Dear colleague,

Here is the leading cubic logarithm of the two-loop self-energy, worked out for your C⁵⁺ ion.

**Problem.** An electron of mass $m$ is bound to an infinitely heavy point nucleus with $Z=6$. Use $mc^2$ = 5.110 × 10⁵ eV, $1/\alpha$ = 137.036 and $h$ = 4.136 × 10⁻¹⁵ eV s. Assume $Z\alpha\ll1$ and keep the highest power of $L=\ln[(Z\alpha)^{-2}]$.

With $\hbar=c=1$, take as a premise that the logarithmic one-loop form factor at momentum transfer $q$,

$$F_1(q)-1=-\frac{\alpha q^2}{3\pi m^2}\ln\frac m\lambda,$$

generates an effective potential to be treated in second order. The infrared cutoff follows the electron's excitation energy: $\lambda\sim k^2/m$ for intermediate momenta $Z\alpha m<k<m$, and $\lambda\sim(Z\alpha)^2m$ below that range.

Find the $L^3$ shift of an $ns$ level. For 1s, compare it with the two-loop term

$$\Delta E_{50}=B_{50}E_*,\qquad E_*=\left(\frac\alpha\pi\right)^2\frac{(Z\alpha)^5mc^2}{n^3},$$

given $B_{50}$ = −21.56.

**Solution.** Multiplying the Coulomb potential $V(q)=-4\pi Z\alpha/q^2$ by $F_1-1$ cancels $q^2$. This leaves a contact potential $\delta V$ of strength

$$A(k)=\frac{4\alpha\,Z\alpha}{3m^2}\ln\frac{m^2}{k^2}.$$

Its second-order shift is $\langle ns|\delta V\,G'\,\delta V|ns\rangle$, where $G'$ is the reduced Coulomb Green function. The outer states supply $|\psi(0)|^2=(Z\alpha m)^3/(\pi n^3)$. For $k\gg Z\alpha m$ I expand $G'=G_0+G_0VG_0+\dots$, with $G_0=-2m/k^2$.

With $y=k/m$, the free term is proportional to

$$(Z\alpha)^5\int_{Z\alpha}^1\ln^2(y^{-2})\,dy=(Z\alpha)^5\left[8-Z\alpha(L^2+4L+8)\right],$$

which contains no $L^3$. Terms with two or more factors of $V$ carry extra powers of $Z\alpha m/k$. Their integrals are therefore governed by $k\sim Z\alpha m$, where the two factors $A$ give at most $(Z\alpha)^6L^2$.

The term with one $V$ remains:

$$\Delta E=|\psi(0)|^2\int\frac{d^3k\,d^3k'}{(2\pi)^6}\,A(k)\frac{2m}{k^2}\,\frac{-4\pi Z\alpha}{|\mathbf k-\mathbf k'|^2}\,\frac{2m}{k'^2}A(k').$$

The angular average of $|\mathbf k-\mathbf k'|^{-2}$ is $(2kk')^{-1}\ln|(k+k')/(k-k')|$. Setting $k'=tk$ gives

$$\Delta E=-\frac{2m^2Z\alpha}{\pi^3}|\psi(0)|^2\int\frac{dk}{k}A(k)\int\frac{dt}{t}A(tk)\ln\left|\frac{1+t}{1-t}\right|.$$

The kernel is concentrated at $t\sim1$. Replacing $A(tk)$ by $A(k)$ and extending $t$ over $(0,\infty)$ thus changes lower powers of $L$ and preserves the highest. The kernel integrates to $\pi^2/2$, so

$$\Delta E=-\frac{m^2Z\alpha}{\pi}|\psi(0)|^2\int_{Z\alpha m}^{m}\frac{dk}{k}A^2(k).$$

The substitution $u=\ln(m^2/k^2)$ turns the logarithmic integral into $\frac12\int_0^Lu^2du=L^3/6$. The numerical factor is $-\frac{16}{9}\cdot\frac16$, and restoring $c$ yields

$$\boxed{\Delta E_{63}=B_{63}\left(\frac\alpha\pi\right)^2(Z\alpha)^6L^3\,\frac{mc^2}{n^3},\qquad B_{63}=-\frac8{27}.}$$

**Numbers.** For your 1s level, $Z\alpha$ = 0.04378, $L$ = 6.257 and $E_*$ = 4.436 × 10⁻⁷ eV. Then $B_{63}Z\alpha L^3$ = −3.178, and multiplying each coefficient by $E_*$ gives:

| Term | Shift (eV) | Shift$/h$ (MHz) |
|---|---|---|
| $\Delta E_{63}$ | −1.410 × 10⁻⁶ | −340.9 |
| $\Delta E_{50}$ | −9.565 × 10⁻⁶ | −2313 |

Both terms lower the level and so raise the ionisation energy. Their ratio is

$$\rho=\frac{8\,Z\alpha L^3}{27|B_{50}|},$$

which equals 0.1474. Since $d(Z\alpha L^3)/d(Z\alpha)=L^2(L-6)$, the ratio peaks at $L=6$, where it is 0.1478. Carbon lies within one percent of this maximum.

The nuclear charge $Z$ is varied continuously in the plot of $\rho$ for the 1s level, with $B_{50}$ held at −21.56. The ratio rises from 0.096 for hydrogen to a broad maximum at $Z$ = 6.82, just above your ion. Beyond it, the decrease of $L^3$ outweighs the growth of $Z\alpha$, and the ratio falls slowly.

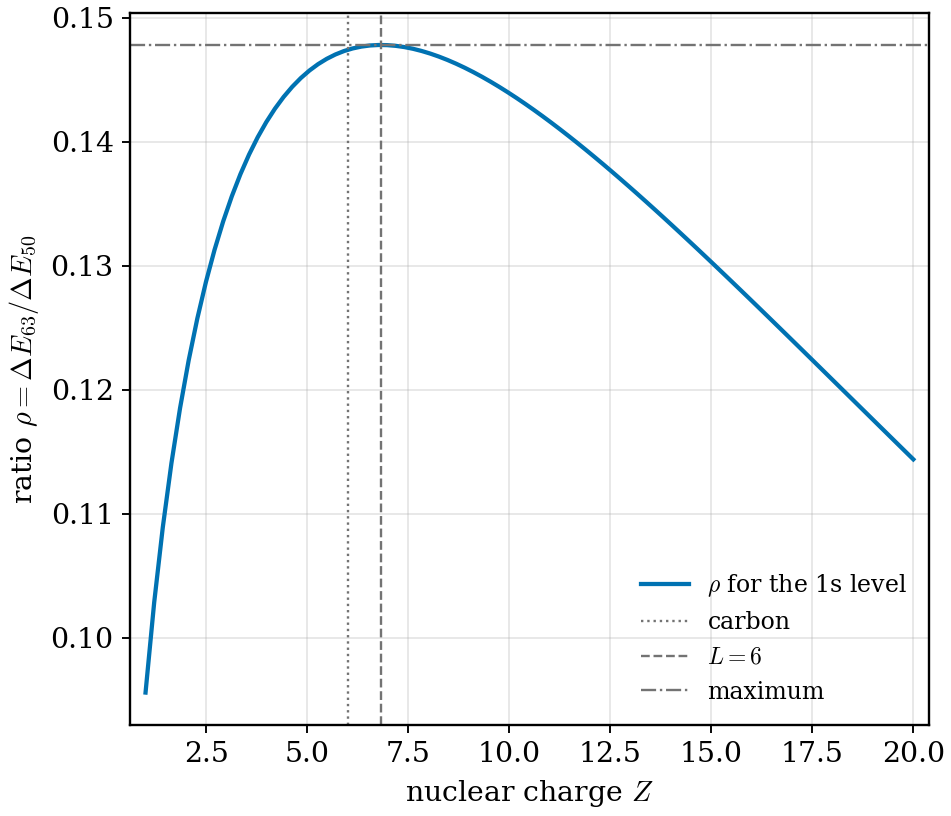

The calculation leaves the coefficient $B_{62}$ of $E_*Z\alpha L^2$ undetermined. That term would match the cubic one in size for $|B_{62}|=8L/27$ = 1.85, so you should read $\Delta E_{63}$ as the leading logarithm rather than the full shift of order $\alpha^2(Z\alpha)^6$.